Appendix A. Deflection of ions toward the foot of a silicon-on-insulator trench

A time-multiplexed etch that has cleared the device layer of a silicon-on-insulator (SOI) wafer leaves a trench with silicon walls and an insulating floor. This appendix derives the angle at which an initially vertical ion reaches that floor when the floor is charged. The potential is found first. The ion path is then expanded in the ratio of the electrostatic energy to the ion energy. The first order gives the angle, and the second order gives the conditions under which that result applies.

A.1 Premises and conventions

(a) The trench is a two-dimensional slot with plane walls at X = 0 and X = w. The height z is measured upward from the floor. The slot is infinitely long and extends upward without limit, which represents a trench much deeper than it is wide.

(b) The silicon walls are conductors at zero potential. The charge on the insulating floor is represented by a prescribed potential V > 0, uniform across the floor and constant during the passage of an ion.

(c) The trench contains no space charge. The potential φ is bounded and vanishes far above the floor.

(d) The ion is a classical, nonrelativistic test particle of mass m and charge +e. It undergoes no collisions, its image force is left out, and it does not alter φ.

(e) Far above the floor the ion moves vertically downward with kinetic energy E = mv₀²/2, at a distance x from the wall X = 0, with 0 < x < w/2. That wall is thus the nearer one.

(f) The expansion parameter is

ε = eV/E, with ε ≪ 1.   (A1)

The angle θ between the velocity and the downward vertical is counted positive when the ion moves toward the wall X = 0. The scaled variables are

s = πX/w,  ζ = πz/w,  ξ = πx/w,  u = φ/V.   (A2)

Here s is the running coordinate across the trench, and ξ, which lies between 0 and π/2, is its value on entry. Both lengths are scaled by the same factor, so angles are unchanged.

A.2 Potential in the trench

By premises (a) to (c), u obeys Laplace's equation,

∂²u/∂s² + ∂²u/∂ζ² = 0,   (A3)

with u = 0 at s = 0 and s = π, u = 1 at ζ = 0, and u → 0 as ζ → ∞. The bounded solution of this Dirichlet problem is unique by the maximum principle.

The separated solutions that vanish on both walls and decay upward are sin(ns) exp(−nζ), with n a positive integer. The floor condition fixes their coefficients as the Fourier sine coefficients of the constant 1. These are (2/π) times the integral of sin(ns) from 0 to π, which gives 4/(πn) for odd n and zero for even n. Hence

u = (4/π) Σ sin(ns) exp(−nζ)/n,  n = 1, 3, 5, …   (A4)

To sum the series, put q = exp(−ζ + is). For ζ > 0 we have |q| < 1, and the sum of qⁿ/n over odd n is ½ ln[(1 + q)/(1 − q)]. The sum in (A4) is its imaginary part. Multiplying numerator and denominator by the complex conjugate of 1 − q, and cancelling 2 exp(−ζ), gives

(1 + q)/(1 − q) = (sinh ζ + i sin s)/(cosh ζ − cos s).

The denominator is real and positive, so the imaginary part of the logarithm is the argument of the numerator. Therefore

u = (2/π) arctan(sin s/sinh ζ).   (A5)

It follows that 0 < u < 1 inside the trench. Differentiation gives

∂u/∂s = (2/π) cos s sinh ζ/(sinh²ζ + sin²s),   (A6)

∂u/∂ζ = −(2/π) sin s cosh ζ/(sinh²ζ + sin²s).   (A7)

For s < π/2 the derivative (A6) is positive at every height above the floor. The transverse force −e ∂φ/∂X on the ion therefore points toward the nearer wall. The derivative (A7) is negative, so the vertical force opposes the descent.

A.3 Equation of the path

Let a dot denote a time derivative. An ion that descends toward the wall X = 0 has Ẋ < 0 and ż < 0, so the sign convention gives tan θ = Ẋ/ż. Differentiating this relation, with v² = Ẋ² + ż², yields

dθ/dt = (ż dẊ/dt − Ẋ dż/dt)/v².

Newton's law supplies m dẊ/dt = −e ∂φ/∂X and m dż/dt = −e ∂φ/∂z. The field is static, so energy is conserved and mv² = 2(E − eφ). As long as the ion descends, the height can replace time as the independent variable. Division by ż gives

dθ/dz = −e (∂φ/∂X − tan θ ∂φ/∂z)/[2(E − eφ)].

In the scaled variables the path therefore obeys

dθ/dζ = −(ε/2)(∂u/∂s − tan θ ∂u/∂ζ)/(1 − εu),
ds/dζ = tan θ,   (A8)

with θ → 0 and s → ξ as ζ → ∞. No expansion has been made so far. The mass has dropped out, and the path in scaled coordinates is fixed by ε and ξ.

A.4 The impulse deflection

At fixed ξ, write

θ = εθ₁(ζ) + ε²θ₂(ζ) + …,  s = ξ − εd₁(ζ) + …,   (A9)

where θ₁, θ₂ and d₁ vanish as ζ → ∞. A positive d₁ is a shift toward the nearer wall. From here on, u and its derivatives are evaluated on the undeflected line s = ξ. The terms of first order in (A8) are

dθ₁/dζ = −½ ∂u/∂s,  dd₁/dζ = −θ₁.   (A10)

The first of these is the impulse approximation. An ion moving along the straight line at constant speed v₀ gains a momentum toward the wall of (e/v₀) ∫ (∂φ/∂X) dz. Dividing by its momentum mv₀ gives the angle (e/(2E)) ∫ (∂φ/∂X) dz, which equals εθ₁.

Insert (A6) and integrate from ζ to infinity. Substitute c = cosh ζ′ for the running height ζ′, so that dc = sinh ζ′ dζ′ and sinh²ζ′ + sin²ξ = c² − cos²ξ. Then

θ₁(ζ) = (cos ξ/π) ∫ dc/(c² − cos²ξ),

with c running from cosh ζ to infinity. An antiderivative of cos ξ/(c² − cos²ξ) is −artanh(cos ξ/c), which vanishes at the upper limit. Thus

θ₁(ζ) = (1/π) artanh(cos ξ/cosh ζ).   (A11)

At the floor cosh ζ = 1, and the half-angle formulas give

artanh(cos ξ) = ½ ln[(1 + cos ξ)/(1 − cos ξ)] = ln cot(ξ/2).

To first order in ε, the ion therefore reaches the floor at the angle

θ = (eV/(πE)) ln cot(πx/(2w)).   (A12)

For x < w/2 the cotangent exceeds 1, so θ is positive and the deflection is toward the nearer wall. The angle vanishes on the centre line and increases as x decreases. For x ≪ w it takes the form (ε/π) ln(2w/(πx)). Ions entering the other half of the trench follow the mirror-image paths.

Equation (A11) also locates the deflection in height. Since tanh[½ artanh(cos ξ)] = cos ξ/(1 + sin ξ), half of the final angle has been reached where cosh ζ = 1 + sin ξ, that is, at the height

h = (w/π) arcosh(1 + sin ξ).   (A13)

Because sin ξ < 1, this height is less than (w/π) arcosh 2 = 0.419 w. The ion acquires at least half of its deflection within that distance of the floor.

A.5 Lateral displacement

By (A10), d₁(0) is the integral of θ₁ over all heights. To evaluate it, differentiate (A11) with respect to ξ and compare with (A7):

∂θ₁/∂ξ = −(1/π) sin ξ cosh ζ/(cosh²ζ − cos²ξ) = ½ ∂u/∂ζ.

Integrate over ζ from the floor, where u = 1, to infinity, where u = 0. The derivative of d₁(0) with respect to ξ is then −½. On the centre line ξ = π/2, θ₁ vanishes at every height, and so does d₁(0). Hence

d₁(0) = ½(π/2 − ξ).   (A14)

Multiplying by εw/π restores the units. To first order, the landing point is shifted toward the wall by

δ = ε(w − 2x)/4.   (A15)

A.6 Second-order term and range of validity

Three factors in (A8) contribute at order ε². They are the slowing of the ion, through 1/(1 − εu), the vertical force acting on the tilted path, through tan θ, and the shift of the point at which the transverse force is evaluated. In that order they give

dθ₂/dζ = −½ (u ∂u/∂s − θ₁ ∂u/∂ζ − d₁ ∂²u/∂s²).   (A16)

By (A3), −∂²u/∂s² = ∂²u/∂ζ², and by (A10), −θ₁ = dd₁/dζ. The last two terms in the parentheses therefore combine into the ζ-derivative of d₁ ∂u/∂ζ. This product vanishes at infinity. Its value at the floor follows from (A14) and from (A7), which gives ∂u/∂ζ = −2/(π sin ξ) there. Integration over all heights yields

θ₂(0) = ½ ∫ u (∂u/∂s) dζ + (π/2 − ξ)/(2π sin ξ),   (A17)

with ζ running from 0 to infinity.

Both terms are positive, and each can be bounded by a multiple of θ₁(0). In the first, 0 < u < 1 and ∂u/∂s > 0, so by (A10) the term is smaller than θ₁(0). For the second, note that ln cot(ξ/2) is the integral of 1/sin s from ξ to π/2, and is therefore larger than π/2 − ξ. The second term is thus smaller than θ₁(0)/(2 sin ξ). The concavity of the sine gives sin ξ > 2ξ/π = 2x/w, so it is also smaller than θ₁(0) w/(4x).

The ratio r = εθ₂(0)/θ₁(0) of the second-order angle to the first-order angle consequently satisfies

0 < r < ε + x*/x,  where x* = εw/4.   (A18)

The range of validity of (A12) is therefore given by premises (a) to (e) together with

eV ≪ E  and  x ≫ x* = eVw/(4E).   (A19)

Under these conditions the second-order term is a small positive correction. The displacement is small compared with the distance to the wall, because (A15) gives δ/x < x*/x. The angle is small as well: ln cot(ξ/2) < cot(ξ/2) < 2/ξ, so that θ < (8/π²) x*/x.

A small angle cannot replace the second condition in (A19). At x = x*, equation (A12) gives (ε/π) ln cot(πε/8), which tends to zero with ε. At the same point (A15) gives δ/x = 1 − ε/2, so the computed shift takes up nearly the whole distance to the wall and the force cannot be evaluated on the undeflected line.

A.7 Numerical illustration

Consider a pulsed-bias finishing step in which residual charge holds the floor at V = 1 V and singly charged ions arrive with E = 40 eV. The model trench has an assumed width w = 2000 nm. The angles depend on x/w, and the lengths scale in proportion to this assumed width.

The expansion parameter is ε = 0.0250. The prefactor in (A12) is ε/π = 7.96 mrad, or 0.456°, and x* = 12.5 nm. The table lists the angle from (A12), the displacement from (A15), the half-deflection height from (A13), the ratio r with (A17) integrated numerically, and its bound from (A18).

x (nm) | θ (degrees) | δ (nm) | h (nm) | r (%) | bound on r (%)
100 | 1.16 | 11.2 | 352 | 5.0 | 15.0
200 | 0.840 | 10 | 488 | 3.5 | 8.8
500 | 0.402 | 6.25 | 718 | 2.4 | 5.0
800 | 0.146 | 2.50 | 820 | 2.2 | 4.1

In every row the second-order term is less than a tenth of the first-order angle, and the displacement is smaller than the distance to the wall. In this model an ion that enters 100 nm from a wall thus reaches the floor tilted by 1.2° toward that wall and lands 11 nm closer to its foot, both to first order in eV/E.

The first-order angle (A12) is plotted against x/w for ε = 0.0250, alone and with the second-order term ε²θ₂(0) from (A17) added. It vanishes toward the centre line and grows logarithmically toward the wall. The two curves lie close together for x ≫ x* and separate as x approaches x* = 0.00625 w, where the second condition in (A19) fails.

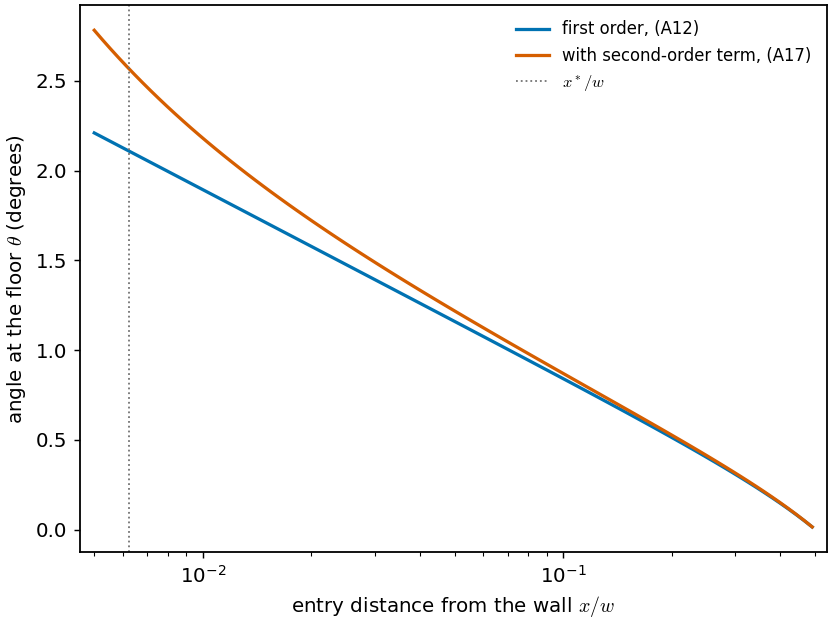

